\section*{Comments on Onsager symmetry and the antisymmetric part of $k_{ij}$}

\paragraph{``The flux is $q_i=-k_{ij}\,\partial_jT$.''}
The premises behind this line are as follows. The solid is at rest, carries no electric current and has no internal heat source. Temperatures differ little from a common value $T_0$, so the conductivity $k_{ij}$ and the heat capacity per volume $c$ are constants. The solid is homogeneous, and a uniform magnetic field $\mathbf B$ may be present. Repeated Cartesian indices are summed. Energy conservation reads
\begin{equation}
c\,\partial_t T=-\partial_i q_i .
\label{balance}
\end{equation}
One convention is needed at the surface: no heat runs in a sheet along it. An adiabatic side with outward unit normal $\mathbf n$ then means $\mathbf n\cdot\mathbf q=0$, with $\mathbf q$ taken just inside the solid.

\paragraph{``The antisymmetric part is a cross product.''}
Any tensor splits into $k_{ij}=S_{ij}+A_{ij}$, with $S_{ij}=\frac12(k_{ij}+k_{ji})$ and $A_{ij}=\frac12(k_{ij}-k_{ji})$. Three numbers fix $A_{ij}$, and they can be collected in a vector $\mathbf w$:
\begin{equation}
A_{ij}=\varepsilon_{ijk}w_k,\qquad w_z=A_{xy},\quad w_x=A_{yz},\quad w_y=A_{zx}.
\label{wdef}
\end{equation}
The flux that belongs to $A_{ij}$ is $-\varepsilon_{ijk}w_k\,\partial_jT$. Exchanging the last two indices of $\varepsilon_{ijk}$ changes its sign, so
\begin{equation}
q_{A,i}=\varepsilon_{ikj}\,w_k\,\partial_jT,\qquad \mathbf q_A=\mathbf w\times\nabla T .
\label{qa}
\end{equation}
With this sign convention the $x$ component is $w_y\partial_zT-w_z\partial_yT$.

\paragraph{``It drops out of the bulk equation.''}
For uniform $\mathbf w$ the divergence is
\begin{equation}
\partial_i q_{A,i}=-A_{ij}\,\partial_i\partial_jT=0 ,
\label{div}
\end{equation}
because $A_{ij}$ changes sign under exchange of $i$ and $j$ while the second derivative does not. Equation (\ref{balance}) becomes $c\,\partial_tT=S_{ij}\,\partial_i\partial_jT$, which contains no $\mathbf w$.

The constancy of $\mathbf w$ can be relaxed in one direction. If $\mathbf w$ depends on position through $T$ alone, then $\nabla\times\mathbf w=\nabla T\times d\mathbf w/dT$. The divergence is $\nabla\cdot(\mathbf w\times\nabla T)=\nabla T\cdot(\nabla\times\mathbf w)-\mathbf w\cdot(\nabla\times\nabla T)$. Its first term vanishes because $\nabla T\times d\mathbf w/dT$ is perpendicular to $\nabla T$, and its second because the curl of a gradient is zero.

\paragraph{``It produces no entropy.''}
The entropy produced per volume and time is $\sigma=\mathbf q\cdot\nabla(1/T)=-\mathbf q\cdot\nabla T/T^2$. Since $(\mathbf w\times\nabla T)\cdot\nabla T=0$,
\begin{equation}
\sigma=\frac{S_{ij}\,\partial_iT\,\partial_jT}{T^2}.
\label{sigma}
\end{equation}
The second law therefore restricts $S_{ij}$ and leaves $\mathbf w$ free. From here on $S_{ij}$ is taken as positive definite. Then $\mathbf g\cdot k\mathbf g=\mathbf g\cdot S\mathbf g>0$ for every nonzero vector $\mathbf g$, so $k$ has an inverse, whatever $\mathbf w$ is.

\paragraph{``It acts through flux boundary conditions.''}
The normal component of the whole flux is
\begin{equation}
\mathbf n\cdot\mathbf q=-\mathbf n\cdot S\nabla T+(\mathbf n\times\mathbf w)\cdot\nabla T .
\label{bc}
\end{equation}
The vector $\mathbf n\times\mathbf w$ lies in the surface, so $\mathbf w$ multiplies a derivative of $T$ along the surface. Two cases follow.

If temperature is prescribed on the whole surface, neither the bulk equation nor the boundary condition contains $\mathbf w$. The temperature field is then independent of $\mathbf w$, in transients too when the initial temperature is given. The local flux still contains $\mathbf q_A$.

If the flux is prescribed on some part, $\mathbf w$ enters the condition there unless $\mathbf w$ is parallel to $\mathbf n$. It has no effect on that part if $T$ is constant along it.

Steady solutions are unique up to a constant. Let $u$ be the difference of two of them, with $u=0$ where temperature is prescribed and $\mathbf n\cdot k\nabla u=0$ where flux is prescribed. The divergence theorem gives
\begin{equation}
\int \nabla u\cdot S\nabla u\,dV=\oint u\,\mathbf n\cdot k\nabla u\,dA=0 ,
\label{unique}
\end{equation}
and positive definiteness makes $u$ constant. A solution found by trial is therefore the solution.

\paragraph{``Divergence-free terms are fixed by convention.''}
For uniform $\mathbf w$ equation (\ref{qa}) can be written $\mathbf q_A=-\nabla\times(T\mathbf w)$. Energy conservation alone does not distinguish $\mathbf q$ from $\mathbf q+\nabla\times\mathbf m$. It may thus seem that $\mathbf w$ can be given any value by relabelling the flux. The surface decides.

Let $\theta$ be 1 inside the solid and 0 outside, and relabel with $\mathbf m=-\theta T\mathbf w_0$, where $\mathbf w_0$ is a constant vector. Since $\nabla\theta=-\mathbf n\,\delta_s$, with $\delta_s$ the surface delta function,
\begin{equation}
\nabla\times\mathbf m=\theta\,\mathbf w_0\times\nabla T+\delta_s\,T\,\mathbf n\times\mathbf w_0 .
\label{sheet}
\end{equation}
The first term adds $\mathbf w_0$ to $\mathbf w$. The second is a sheet current along the surface. Their sum is a curl, hence free of divergence at the surface as well, and it vanishes outside. What the added bulk flux brings to the surface, the sheet carries away, and no heat leaves the solid on account of $\mathbf w_0$. Temperatures and exchanged heats stay as they were.

The convention of the first comment forbids the sheet, and with it this relabelling. Under that convention $\mathbf w$ has a definite value, which the bar below reads out.

\paragraph{``Microscopic reversibility gives $k_{ij}(\mathbf B)=k_{ji}(-\mathbf B)$.''}
The decay of energy fluctuations deep in the bulk cannot prove this, since by (\ref{div}) it contains $S_{ij}$ alone. The proof given here uses contacts, where the exchanged heat has a meaning that no relabelling alters.

Attach to the solid several reservoirs, numbered $a,b,\dots$, with heat capacities $C_a$. The rest of the surface is adiabatic. The reservoirs are so large that the solid passes through steady states while they relax, and the coupling is so weak that energies add. The heat that leaves reservoir $a$ per time is linear in the temperature deviations $\delta T_b$ from $T_0$:
\begin{equation}
Q_a=\sum_b G_{ab}\,\delta T_b .
\label{G}
\end{equation}
Let $\alpha_a=C_a\,\delta T_a$ be the energy deviation of reservoir $a$. In the canonical ensemble
\begin{equation}
\langle\alpha_a\alpha_b\rangle=k_BT_0^2\,C_a\,\delta_{ab}.
\label{cov}
\end{equation}
Onsager's regression hypothesis, taken as a premise, states that a fluctuation decays on average by the macroscopic law $d\alpha_a/dt=-\sum_bG_{ab}\alpha_b/C_b$. Multiplying by $\alpha_b(0)$, averaging with (\ref{cov}) and taking a time $t>0$ that is short for the reservoirs but long for heat diffusion through the solid gives
\begin{equation}
\frac{d}{dt}\langle\alpha_a(t)\,\alpha_b(0)\rangle_{\mathbf B}=-k_BT_0^2\,G_{ab}(\mathbf B).
\label{slope}
\end{equation}
Microscopic reversibility says that every motion in the field $\mathbf B$, run backwards, is a motion in the field $-\mathbf B$ with the same equilibrium weight. Energies do not change sign under this reversal. Together with the stationarity of equilibrium,
\begin{equation}
\langle\alpha_a(t)\alpha_b(0)\rangle_{\mathbf B}
=\langle\alpha_a(-t)\alpha_b(0)\rangle_{-\mathbf B}
=\langle\alpha_b(t)\alpha_a(0)\rangle_{-\mathbf B}.
\label{rev}
\end{equation}
Comparing slopes by (\ref{slope}) gives
\begin{equation}
G_{ab}(\mathbf B)=G_{ba}(-\mathbf B).
\label{Grec}
\end{equation}

\paragraph{``Hence the tensor has the same symmetry.''}
The word ``hence'' hides two steps. The first relates contact conductances for $k$ to those for its transpose $k^{\mathsf T}$. Let $T$ be the steady temperature for $k$ and $T'$ that for $k^{\mathsf T}$, in the same solid with the same contacts, both counted from $T_0$. Heat entering at contact $a$ is $Q_a=\int_a\mathbf n\cdot k\nabla T\,dA$. By the divergence theorem and the two steady heat equations,
\begin{equation}
\sum_a(T'_aQ_a-T_aQ'_a)=\int(\nabla T'\cdot k\nabla T-\nabla T\cdot k^{\mathsf T}\nabla T')\,dV=0 .
\label{green}
\end{equation}
The integrand vanishes by the definition of the transpose. Since the contact temperatures are arbitrary, $G_{ab}[k]=G_{ba}[k^{\mathsf T}]$. With (\ref{Grec}),
\begin{equation}
G_{ab}[k(\mathbf B)]=G_{ba}[k(-\mathbf B)]=G_{ab}[k(-\mathbf B)^{\mathsf T}] .
\label{same}
\end{equation}
The tensors $k(\mathbf B)$ and $k(-\mathbf B)^{\mathsf T}$ thus give equal readings in every arrangement of contacts.

The second step is an arrangement that reads out every component. Take a rectangular bar along $\mathbf e_j$. Tile its end faces with small contacts that feed in, and take out, equal power per area. In the limit of fine tiles the uniform flux $q\,\mathbf e_j$ meets all conditions, and by (\ref{unique}) it is the steady state. Its gradient is
\begin{equation}
\partial_iT=-r_{ij}\,q,\qquad r=k^{-1}.
\label{bar}
\end{equation}
Two further contacts on the sides, vanishingly small and without net heat, take the local surface temperature. Placed a distance $\ell$ apart along $\mathbf e_i$, they differ by $-r_{ij}q\ell$. By (\ref{same}) this reading is the same for both tensors. The inverse of a transpose is the transpose of the inverse, so $r_{ij}(\mathbf B)=r_{ji}(-\mathbf B)$, and inversion gives
\begin{equation}
k_{ij}(\mathbf B)=k_{ji}(-\mathbf B).
\label{onsager}
\end{equation}
Therefore $S_{ij}$ is even in $\mathbf B$ and $\mathbf w$ is odd. If $\mathbf B=0$ and the solid has no magnetic order that time reversal would change, then $\mathbf w=0$.

\paragraph{``The bar shows a transverse gradient.''}
Let the bar lie along $x$, and let $z$ be decoupled: $k_{xz}=k_{zx}=k_{yz}=k_{zy}=0$. The adiabatic sides demand $q_y=-k_{yx}\partial_xT-k_{yy}\partial_yT=0$, hence
\begin{equation}
\frac{\partial_yT}{\partial_xT}=-\frac{k_{yx}}{k_{yy}} .
\label{ratio}
\end{equation}
A symmetric off-diagonal part gives such a gradient too. If the axes are chosen so that $S_{xy}=0$, then $k_{yx}=-k_{xy}=-w_z$ and the ratio is $k_{xy}/k_{yy}=w_z/k_{yy}$.

\paragraph{``In a quartz disc the flow would spiral.''}
Crystal symmetry has to be consulted before this is said of quartz. Alpha-quartz is compiled under the space groups $P3_1 21$ and $P3_2 21$ (Sutter 2016). Their rotations are a threefold axis along $c$, taken as $z$, and twofold axes perpendicular to it. By Neumann's principle, in zero field, $k$ is unchanged by each rotation, so it equals its own average over them. Averaging a general tensor over the three rotations about $z$ leaves
\begin{equation}
k=\left(\begin{array}{ccc} k_\perp & w & 0\\ -w & k_\perp & 0\\ 0&0&k_{zz}\end{array}\right).
\label{c3}
\end{equation}
A twofold rotation about $x$ reverses $y$ and $z$. It changes the sign of the $xy$ and $yx$ components, so in quartz $w=0$ by crystal symmetry alone. A null result with quartz therefore does not test (\ref{onsager}). In a crystal of class $3$ or $\bar 3$, whose point group consists of the threefold rotations alone or of these combined with the inversion, which leaves $k$ unchanged, (\ref{c3}) permits $w$, and there a null result in zero field does test reversibility.

The next two comments keep $w$ in (\ref{c3}) as a trial quantity, to show what the test would register.

\paragraph{``The spiral can be seen in the temperature map.''}
For an uncut disc it cannot. Let the disc have thickness $d$, its axis along $z$ and adiabatic faces. A heater in a central hole of radius $a$ supplies the power $P$, and the rim at radius $b$ is held at $T_b$. The hole is isothermal. The solution is
\begin{equation}
T=T_b+\frac{P}{2\pi k_\perp d}\ln\frac br ,
\label{disc}
\end{equation}
without $w$. The flux components follow from (\ref{qa}):
\begin{equation}
q_r=\frac{P}{2\pi d\,r},\qquad q_\varphi=w\,\frac{dT}{dr}=-\frac{w}{k_\perp}\,q_r .
\label{flux}
\end{equation}
A flow line obeys $r\,d\varphi/dr=q_\varphi/q_r$, so $\varphi-\varphi_a=-(w/k_\perp)\ln(r/a)$. The heat would run along logarithmic spirals while the isotherms stay circles.

\paragraph{``A cut makes it visible.''}
Saw a thin radial slit from hole to rim, with adiabatic faces at $\varphi=0$ and $\varphi=2\pi$. Let the heater feed uniform flux into the hole's wall, and let the rim give off uniform flux. The slit imposes $q_\varphi=0$, and $T$ no longer has to return to its value after one turn. Try $T=T_*+\beta\ln r+\gamma\varphi$, which satisfies the bulk equation. Its flux is
\begin{equation}
q_r=-\frac{k_\perp\beta+w\gamma}{r},\qquad q_\varphi=\frac{w\beta-k_\perp\gamma}{r}.
\label{trial}
\end{equation}
The slit requires $\gamma=w\beta/k_\perp$. The supplied power requires $q_r=P/(2\pi dr)$, hence
\begin{equation}
\beta=-\frac{P\,k_\perp}{2\pi d\,(k_\perp^2+w^2)} .
\label{beta}
\end{equation}
All conditions are met, so by (\ref{unique}) this is the solution. The flow is now radial and the isotherms are spirals. Across the slit the temperature jumps by
\begin{equation}
T(r,2\pi)-T(r,0)=2\pi\gamma=-\frac{P\,w}{d\,(k_\perp^2+w^2)} ,
\label{jump}
\end{equation}
the same at every radius. Reversing the sign of $w$ reverses the jump.

\paragraph{``How large would the signal be?''}
Take a disc of thickness 1 mm with a hole of radius 1 mm and a rim of radius 20 mm, heated with 0.1 W. The basal conductivity is an assumed model value, $k_\perp=$ 6 W/(m\,K), and the trial ratio $w/k_\perp=$ 0.01 is assumed as well.

In the uncut disc, (\ref{disc}) gives a temperature drop of 7.95 K from hole to rim, with or without $w$. The flow lines would turn by 1.72 degrees on the way. In the slit disc, (\ref{jump}) gives a jump of magnitude 0.167 K. The drop along a ray is $|\beta|\ln(b/a)$, and the jump divided by it is
\begin{equation}
\frac{2\pi\,|w|/k_\perp}{\ln(b/a)} ,
\label{final}
\end{equation}
here 0.0210. This ratio contains neither the power nor the thickness, and the conductivity enters through $w/k_\perp$ alone. These are signals of the model with trial $w$. For the quartz disc in zero field $w=0$, and the jump is zero.

Around a circle of fixed radius the uncut disc has one temperature, whereas in the slit disc the temperature changes linearly with angle and differs between the two faces of the cut. The temperature difference from the face at $\varphi=0$ is plotted for a power of 0.1 W, a thickness of 1 mm, $k_\perp=$ 6 W/(m\,K) and trial ratios $w/k_\perp$ of magnitude 0.01. The two signs of $w$ give opposite slopes, and after a full turn both lines reach the jump of magnitude 0.167 K.

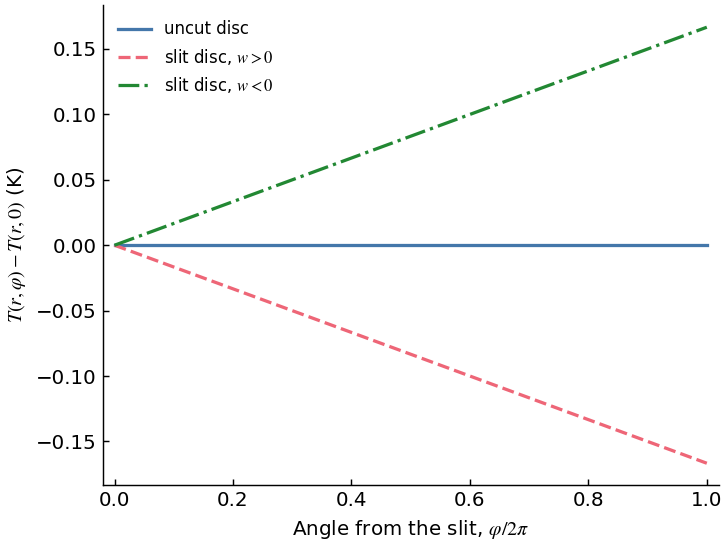

